\section{Wightman function of a free scalar field}

The Wightman function of a field $\phi$ is the vacuum expectation value of a product of two fields without time ordering,
\begin{equation}
W(x)=\langle 0|\phi(x)\,\phi(0)|0\rangle ,\qquad x=(t,\mathbf x).
\end{equation}
This page evaluates it for a free Hermitian scalar field of mass $m>0$, first from the modes of the field and then from its equation of motion and commutator.

\subsection{Conventions}

Units have $\hbar=c=1$. The metric is $(+,-,-,-)$, so $x^2=t^2-|\mathbf x|^2$. The Lagrangian density is $\tfrac12\partial_\mu\phi\,\partial^\mu\phi-\tfrac12m^2\phi^2$, which gives the field equation and the equal-time commutator
\begin{equation}
(\partial_t^2-\nabla^2+m^2)\phi=0,\qquad
[\phi(0,\mathbf x),\dot\phi(0,\mathbf 0)]=i\delta^3(\mathbf x).
\label{eq:canon}
\end{equation}
The modified Bessel functions are defined for $\mathrm{Re}\,z>0$ by
\begin{equation}
K_0(z)=\int_0^\infty e^{-z\cosh u}\,du,\qquad
K_1(z)=-K_0'(z)=\int_0^\infty\cosh u\;e^{-z\cosh u}\,du ,
\label{eq:K}
\end{equation}
and by continuation elsewhere. The Hankel function is $H^{(2)}_1=J_1-iY_1$.

\subsection{Result}

For spacelike separation, $x^2=-r^2$ with $r>0$,
\begin{equation}
W=\frac{m}{4\pi^2 r}\,K_1(mr).
\label{eq:space}
\end{equation}
Its two limits are
\begin{equation}
W\simeq\frac{1}{4\pi^2r^2}\quad(mr\ll1),\qquad
W\simeq\frac{\sqrt m}{2(2\pi r)^{3/2}}\,e^{-mr}\quad(mr\gg1).
\label{eq:spacelim}
\end{equation}
For timelike separation into the future, choose the frame in which $x=(t,\mathbf 0)$ with $t>0$. Then
\begin{equation}
W=\frac{im}{8\pi t}\,H^{(2)}_1(mt)\simeq
\frac{\sqrt m}{2(2\pi t)^{3/2}}\,e^{-imt-3\pi i/4}\quad(mt\gg1),
\label{eq:time}
\end{equation}
where the last form is the limit. Since $\phi$ is Hermitian, $W(-x)=W(x)^*$, so the past follows by complex conjugation.

The vacuum expectation value of the commutator is $W(x)-W(-x)=2i\,\mathrm{Im}\,W(x)$. At spacelike separation it vanishes, because \eqref{eq:space} is real. At $x=(t,\mathbf 0)$ it equals $i\,m J_1(mt)/(4\pi t)$. A correlation outside the light cone therefore coexists with a vanishing commutator there.

\subsection{Numbers for a nuclear distance}

Take a model scalar field with an assumed rest energy of 100 MeV in the role of a muon mass, and an assumed separation $r_0$ of 7 fm in the role of the radius of a lead nucleus. The model contains neither the spin of the muon nor the nuclear charge. With $\hbar$ and $c$ restored, the argument of the Bessel function is $mc\,r_0/\hbar$, which is 3.55.

The dimensionless product $4\pi^2r^2W=mr\,K_1(mr)$ compares the function with its massless limit. The table gives this product at three separations, and beside it the value from the long-distance form in \eqref{eq:spacelim}.

The long-distance form lies below the full product at every separation plotted. Both are drawn against $mr$, the only variable on which they depend, and they approach each other as $mr$ grows. Towards $mr=0$ the full product rises to its massless limit 1, while the long-distance form falls to zero.

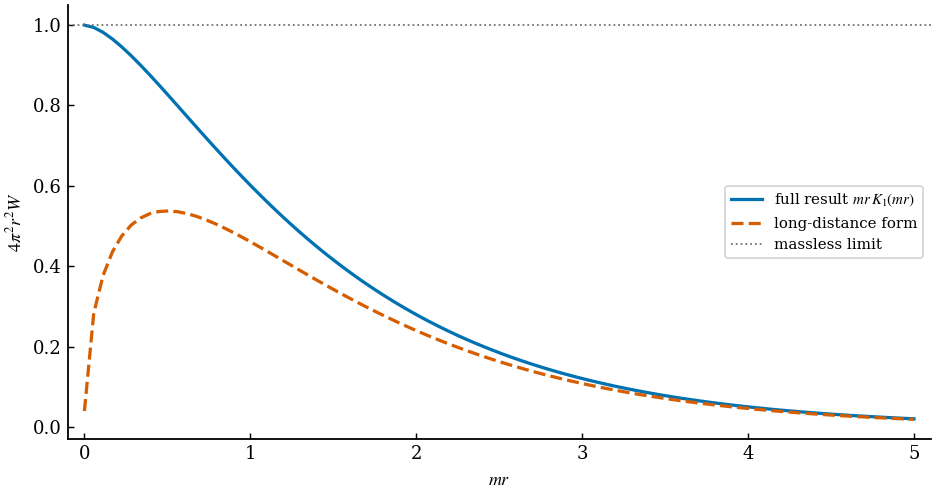

\begin{center}
\begin{tabular}{cccc}
separation & $mr$ & $4\pi^2r^2W$ & long-distance form\\ \hline
$r_0/10$ & 0.355 & 0.894 & 0.524\\
$r_0/2$ & 1.77 & 0.336 & 0.283\\
$r_0$ & 3.55 & 0.0747 & 0.0680
\end{tabular}
\end{center}

At $r_0$ the function itself is 1.50 MeV$^2$ in natural units. At the timelike separation $t=r_0/c$ its real part is 46.3 MeV$^2$ and its imaginary part is 13.2 MeV$^2$. The modulus is thus 32.1 times the spacelike value at the same invariant distance.

\section{Route 1: sum over modes}

\subsection{The momentum integral}

Let $\omega=\sqrt{k^2+m^2}$ and $k=|\mathbf k|$. Expand the field as
\begin{equation}
\phi(x)=\int\frac{d^3k}{(2\pi)^3\,2\omega}
\left(a_{\mathbf k}e^{-i\omega t+i\mathbf k\cdot\mathbf x}
+a^\dagger_{\mathbf k}e^{i\omega t-i\mathbf k\cdot\mathbf x}\right),
\end{equation}
with $[a_{\mathbf k},a^\dagger_{\mathbf k'}]=(2\pi)^3\,2\omega\,\delta^3(\mathbf k-\mathbf k')$, the other commutators zero and $a_{\mathbf k}|0\rangle=0$. In the vacuum expectation value the product $a\,a^\dagger$ alone survives, and
\begin{equation}
W(x)=\int\frac{d^3k}{(2\pi)^3\,2\omega}\,e^{-i\omega t+i\mathbf k\cdot\mathbf x}.
\label{eq:modes}
\end{equation}
The integral is understood as the limit $\varepsilon\to0^+$ after replacing $t$ by $t-i\varepsilon$, which supplies the damping factor $e^{-\varepsilon\omega}$.

The measure $d^3k/2\omega$ is invariant under Lorentz transformations that preserve the direction of time, and the exponent is $-ik\cdot x$ with the four-momentum $(\omega,\mathbf k)$. Hence $W$ is invariant too. It suffices to evaluate \eqref{eq:modes} at $(0,\mathbf x)$ with $|\mathbf x|=r$, and at $(t,\mathbf 0)$ with $t>0$.

\subsection{Spacelike separation}

At $t=0$ the angular integral of $e^{i\mathbf k\cdot\mathbf x}$ is $4\pi\sin(kr)/(kr)$. With the damping factor this gives
\begin{equation}
W_\varepsilon=\frac{1}{4\pi^2r}\int_0^\infty\frac{k\sin kr}{\omega}\,e^{-\varepsilon\omega}dk
=-\frac{1}{4\pi^2r}\frac{\partial A}{\partial r},\qquad
A=\int_0^\infty\frac{\cos kr}{\omega}\,e^{-\varepsilon\omega}dk .
\label{eq:radial}
\end{equation}
Damping makes the differentiated integral absolutely convergent, so the derivative may be taken outside.

Substitute $k=m\sinh u$. Then $\omega=m\cosh u$ and $dk/\omega=du$. Extending the range to negative $u$ and adding an odd part that integrates to zero,
\begin{equation}
A=\frac12\int_{-\infty}^{\infty}
\exp\left(imr\sinh u-m\varepsilon\cosh u\right)du .
\end{equation}
Define $R=\sqrt{r^2+\varepsilon^2}$ and an angle $\theta$ by $r=R\sin\theta$, $\varepsilon=R\cos\theta$, so that $0<\theta<\pi/2$. On the line $u=v+i\varphi$ the exponent is
\begin{equation}
imR\sin(\theta-\varphi)\sinh v-mR\cos(\theta-\varphi)\cosh v .
\end{equation}
For $0\le\varphi\le\theta$ the cosine is at least $\cos\theta$, so the integrand is bounded in modulus by $e^{-m\varepsilon\cosh v}$. The vertical sides of the strip therefore contribute nothing at infinity. The integrand has no singularity inside, and Cauchy's theorem moves the path to $\varphi=\theta$. There the oscillating term is absent:
\begin{equation}
A=\frac12\int_{-\infty}^{\infty}e^{-mR\cosh v}dv=K_0(mR).
\label{eq:A}
\end{equation}
Since $\partial R/\partial r=r/R$ and $K_0'=-K_1$, equation \eqref{eq:radial} becomes
\begin{equation}
W_\varepsilon=\frac{m}{4\pi^2R}\,K_1(mR).
\end{equation}
As $\varepsilon\to0^+$, $R\to r$, and this is \eqref{eq:space}.

\subsection{Timelike separation}

At $\mathbf x=\mathbf 0$ set $z=m(\varepsilon+it)$. The same substitution $k=m\sinh u$ turns \eqref{eq:modes} into
\begin{equation}
W_\varepsilon=\frac{1}{4\pi^2}\int_0^\infty\frac{k^2}{\omega}\,e^{-\omega(\varepsilon+it)}dk
=\frac{m^2}{4\pi^2}\int_0^\infty\sinh^2u\;e^{-z\cosh u}du .
\end{equation}
One factor $\sinh u\,e^{-z\cosh u}$ is the derivative of $-e^{-z\cosh u}/z$. Integration by parts has no boundary term and leaves
\begin{equation}
\int_0^\infty\sinh^2u\;e^{-z\cosh u}du=\frac{K_1(z)}{z},\qquad
W_\varepsilon=\frac{m^2}{4\pi^2}\,\frac{K_1(z)}{z}.
\label{eq:parts}
\end{equation}

The following steps give a form of $K_1$ that converges on the imaginary axis away from $z=0$. Put $s=\cosh u$ in \eqref{eq:parts} to obtain
\begin{equation}
K_1(z)=z\int_1^\infty\sqrt{s^2-1}\;e^{-zs}ds .
\label{eq:s}
\end{equation}
Rotate the path about $s=1$ to the ray $s=1+y/z$ with $y>0$. For $0\le\arg z<\pi/2$ the exponential decays throughout the sector crossed, and the sector contains no branch point apart from its tip. The result is
\begin{equation}
K_1(z)=\frac{e^{-z}}{\sqrt z}\int_0^\infty
\sqrt{y\left(2+\frac yz\right)}\;e^{-y}dy ,
\label{eq:ray}
\end{equation}
which is continuous up to $z=imt$. With the standard relation $K_1(i\xi)=-\tfrac{\pi}{2}H^{(2)}_1(\xi)$ for $\xi>0$,
\begin{equation}
W=\frac{m^2}{4\pi^2}\,\frac{K_1(imt)}{imt}
=\frac{im}{8\pi t}\,H^{(2)}_1(mt).
\end{equation}

\subsection{Limits}

For real $z>0$, set $q=zs$ in \eqref{eq:s}:
\begin{equation}
zK_1(z)=\int_z^\infty\sqrt{q^2-z^2}\;e^{-q}dq .
\end{equation}
The integrand is bounded by $q\,e^{-q}$, so the limit $z\to0$ may be taken inside and gives $\int_0^\infty q\,e^{-q}dq=1$. This is the short-distance form in \eqref{eq:spacelim}. The same bound shows that $zK_1(z)<1$ for every $z>0$: at fixed spacelike distance a mass lowers the correlation.

For large $|z|$ the integral in \eqref{eq:ray} tends to $\sqrt2\,\Gamma(3/2)=\sqrt{\pi/2}$, by dominated convergence. Therefore
\begin{equation}
\frac{m^2}{4\pi^2}\,\frac{K_1(z)}{z}\simeq
\frac{m^2}{2(2\pi)^{3/2}}\;z^{-3/2}e^{-z}.
\end{equation}
Setting $z=mr$ gives the exponential law in \eqref{eq:spacelim}. Setting $z=imt$ gives the oscillating law in \eqref{eq:time}, with the phase $i^{-3/2}=e^{-3\pi i/4}$.

\section{Route 2: field equation and commutator}

This route uses no mode expansion. It finds $W$ at imaginary time as the solution of a radial differential equation and lets the commutator fix the constant.

\subsection{Continuation to imaginary time}

Let $H\ge0$ be the Hamiltonian, with $H|0\rangle=0$. Since $\phi(t,\mathbf x)=e^{iHt}\phi(0,\mathbf x)e^{-iHt}$,
\begin{equation}
W(t,\mathbf x)=\langle0|\phi(0,\mathbf x)\,e^{-iHt}\,\phi(0,\mathbf 0)|0\rangle .
\end{equation}
Positivity of $H$ permits continuation to $\mathrm{Im}\,t<0$. Put $t=-i\tau$ with $\tau>0$; then $\partial_t=i\partial_\tau$. The field equation becomes
\begin{equation}
(\partial_\tau^2+\nabla^2-m^2)\,W=0 .
\label{eq:ell}
\end{equation}
Invariance under boosts reads $(t\,\partial_j+x_j\,\partial_t)W=0$ at real time. The left side continues analytically from a vanishing boundary value, so it vanishes for $\mathrm{Im}\,t<0$ as well. At $t=-i\tau$ it states
\begin{equation}
(\tau\,\partial_j-x_j\,\partial_\tau)W=0 ,
\end{equation}
which is invariance under rotations that mix $\tau$ and $x_j$. Together with spatial rotations this makes $W$ a function $f(R)$ of $R=\sqrt{\tau^2+|\mathbf x|^2}$.

\subsection{Radial equation}

In four dimensions \eqref{eq:ell} becomes
\begin{equation}
f''+\frac3R f'-m^2f=0 .
\label{eq:ode}
\end{equation}
Setting $f=g/R$ yields $g''+g'/R-(m^2+1/R^2)g=0$, the modified Bessel equation of order one. Its general solution gives
\begin{equation}
f(R)=C\,\frac{K_1(mR)}{R}+D\,\frac{I_1(mR)}{R}.
\end{equation}
On the axis $\mathbf x=\mathbf 0$, where $R=\tau$, the function is a squared norm,
\begin{equation}
f(\tau)=\left\|e^{-H\tau/2}\phi(0,\mathbf 0)|0\rangle\right\|^2 .
\end{equation}
It cannot grow with $\tau$, because $H\ge0$. The term with $I_1$ is unbounded, so $D=0$.

\subsection{Normalisation}

Write $a(\mathbf x)=\langle0|\dot\phi(0,\mathbf x)\phi(0,\mathbf 0)|0\rangle$. The two-point function depends on the difference of the times, so moving the derivative to the second field changes the sign:
\begin{equation}
\langle0|\phi(0,\mathbf x)\dot\phi(0,\mathbf 0)|0\rangle=-a(\mathbf x).
\end{equation}
Translation and rotation invariance give $\langle0|\dot\phi(0,\mathbf 0)\phi(0,\mathbf x)|0\rangle=a(-\mathbf x)=a(\mathbf x)$. The vacuum expectation value of the commutator in \eqref{eq:canon} is then $-2a=i\delta^3(\mathbf x)$. Hence $\partial_tW=-\tfrac i2\delta^3(\mathbf x)$ at $t=0$, and with $\partial_\tau=-i\partial_t$,
\begin{equation}
\partial_\tau W\to-\tfrac12\,\delta^3(\mathbf x)\qquad(\tau\to0^+).
\label{eq:jump}
\end{equation}

Now integrate over space and define $G(\tau)=\int W\,d^3x$. Equation \eqref{eq:ell} gives $G''=m^2G$, since $f$ decays exponentially and the surface term of $\nabla^2$ vanishes. The decaying solution is $G=G(0^+)e^{-m\tau}$. Away from the origin $\partial_\tau W=\tau f'(R)/R$ tends to zero with an exponentially decaying bound, so \eqref{eq:jump} may be integrated over all space. It gives $G'(0^+)=-\tfrac12$, and
\begin{equation}
G(\tau)=\frac{e^{-m\tau}}{2m}.
\label{eq:G}
\end{equation}
The radial solution gives the same quantity at $\tau\to0^+$:
\begin{equation}
G(0^+)=4\pi C\int_0^\infty r\,K_1(mr)\,dr=\frac{4\pi C}{m^2}\cdot\frac{\pi}{2}.
\end{equation}
The last integral follows from $K_1=-K_0'$ and \eqref{eq:K}:
\begin{equation}
\int_0^\infty yK_1(y)\,dy=\int_0^\infty K_0(y)\,dy=\int_0^\infty\frac{du}{\cosh u}=\frac{\pi}{2}.
\end{equation}
Equating the two values of $G(0^+)$ yields $C=m/(4\pi^2)$.

\subsection{Return to real time}

At $\mathbf x\ne\mathbf 0$ let $\tau\to0^+$. Then $R\to r$, and $f(R)$ tends to \eqref{eq:space} at equal times. Lorentz invariance carries it to every spacelike point.

At $\mathbf x=\mathbf 0$ put $\zeta=it$. The function $W$ is analytic for $\mathrm{Re}\,\zeta>0$ and equals $mK_1(m\zeta)/(4\pi^2\zeta)$ on the positive real axis. By the identity theorem it has this form in the whole half-plane. Real $t>0$ is approached as $\zeta\to it$ from the right, and $K_1(imt)=-\tfrac\pi2H^{(2)}_1(mt)$ gives the first form in \eqref{eq:time}.

The limits follow from standard properties of the solutions of Bessel's equation. Near zero $K_1(z)\simeq1/z$, and for large real $z$ it behaves as $\sqrt{\pi/(2z)}\,e^{-z}$; inserted in \eqref{eq:space}, these give \eqref{eq:spacelim}. For large $\xi$,
\begin{equation}
H^{(2)}_1(\xi)\simeq\sqrt{\frac{2}{\pi\xi}}\;e^{-i(\xi-3\pi/4)} .
\end{equation}
The prefactor $i$ in \eqref{eq:time} combines with $e^{3\pi i/4}$ to $e^{5\pi i/4}=e^{-3\pi i/4}$, which reproduces the long-time law.

\section{What each route assumes}

Both routes assume a free Hermitian scalar field in four-dimensional flat spacetime, a mass $m>0$ and canonical normalisation. Both treat $W$ as the boundary value reached from $\mathrm{Im}\,t<0$. The formulas hold off the light cone, where $r>0$ or $t>0$.

\textbf{Route 1} assumes in addition:
\begin{itemize}
\item the expansion of the field in plane waves, with the stated commutator of $a_{\mathbf k}$ and $a^\dagger_{\mathbf k}$;
\item a vacuum annihilated by every $a_{\mathbf k}$, which leaves the factor $e^{-i\omega t}$ with positive $\omega$ and so fixes the sign of $i\varepsilon$.
\end{itemize}
Lorentz invariance of $W$ is here a consequence of the invariant measure.

\textbf{Route 2} assumes in addition:
\begin{itemize}
\item a Hamiltonian with $H\ge0$ and $H|0\rangle=0$, which permits the continuation and removes $I_1$;
\item invariance of the vacuum under translations, rotations and boosts, which reduces the field equation to \eqref{eq:ode};
\item fields that can be restricted to a fixed time as distributions in space, so that the commutator fixes $C$ through \eqref{eq:jump}.
\end{itemize}
The condition $H\ge0$ selects the half-plane of $t$, and with it $H^{(2)}_1$ instead of its complex conjugate.